# Replacing one hydrogen atom by He⁺

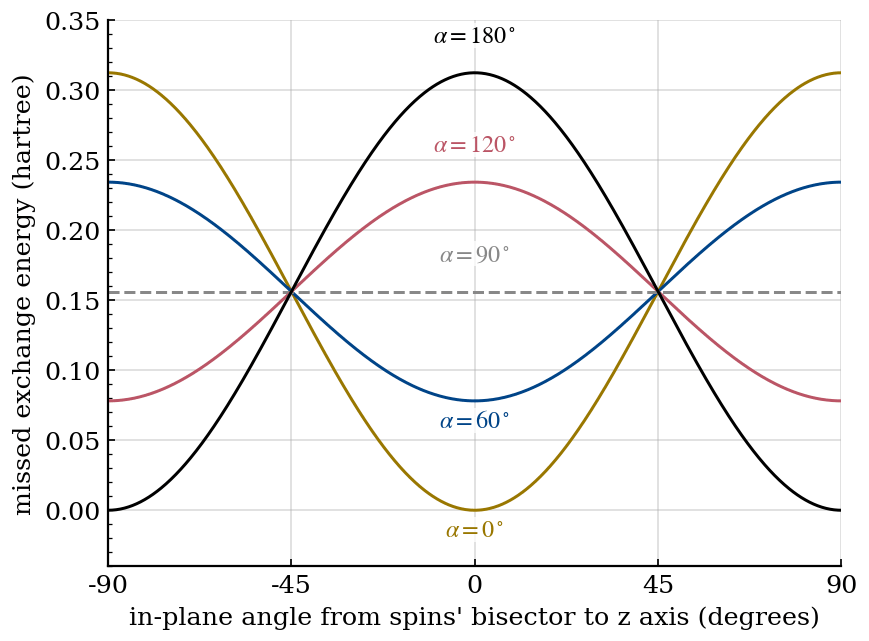

The curves belong to two hydrogen atoms, one electron each, too far apart for their orbitals to overlap. The spins enclose an angle $\alpha$ and turn together in a plane containing $z$. The vertical axis shows the exchange energy lost if only the up–up and down–down parts of the density matrix are kept. This loss is an artefact of the truncation: it leaves each electron partly repelling itself. A spin at angle $\theta$ from $z$ contributes $h\sin^2\theta$, where $h$ is half the repulsion energy of its charge cloud with itself.

Follow the dashed line to either $45^\circ$ mark. There one spin lies along $z$ and loses nothing, while the other lies sideways and supplies the whole loss. The height of the line is therefore $h$ for a single hydrogen atom. At the opposite mark the atoms have swapped roles, and the height is the same because the atoms are the same.

**Prediction.** Replace one atom by He⁺, which also has one electron but twice the nuclear charge. Its 1s cloud has the same shape with all distances halved, so its self-repulsion doubles, and its sideways loss becomes $2h$.

The dashed line should then become a wave. At the mark where hydrogen lies sideways it stays at $h$; at the mark where He⁺ does, it rises to $2h$, level with the present black peak. At zero both spins are $45^\circ$ from $z$, which gives

$$\tfrac12h+\tfrac12(2h)=\tfrac32h.$$

The shared crossings should come apart too. At both marks the $\alpha=0^\circ$ and $180^\circ$ curves still meet, now at $\tfrac32h$, but the $90^\circ$ curve passes above them at one mark and below them at the other.

To estimate the wave's swing from trough to crest, read $h$ from the dashed line and multiply by 27.2 eV per hartree. You should find a little over 4 eV.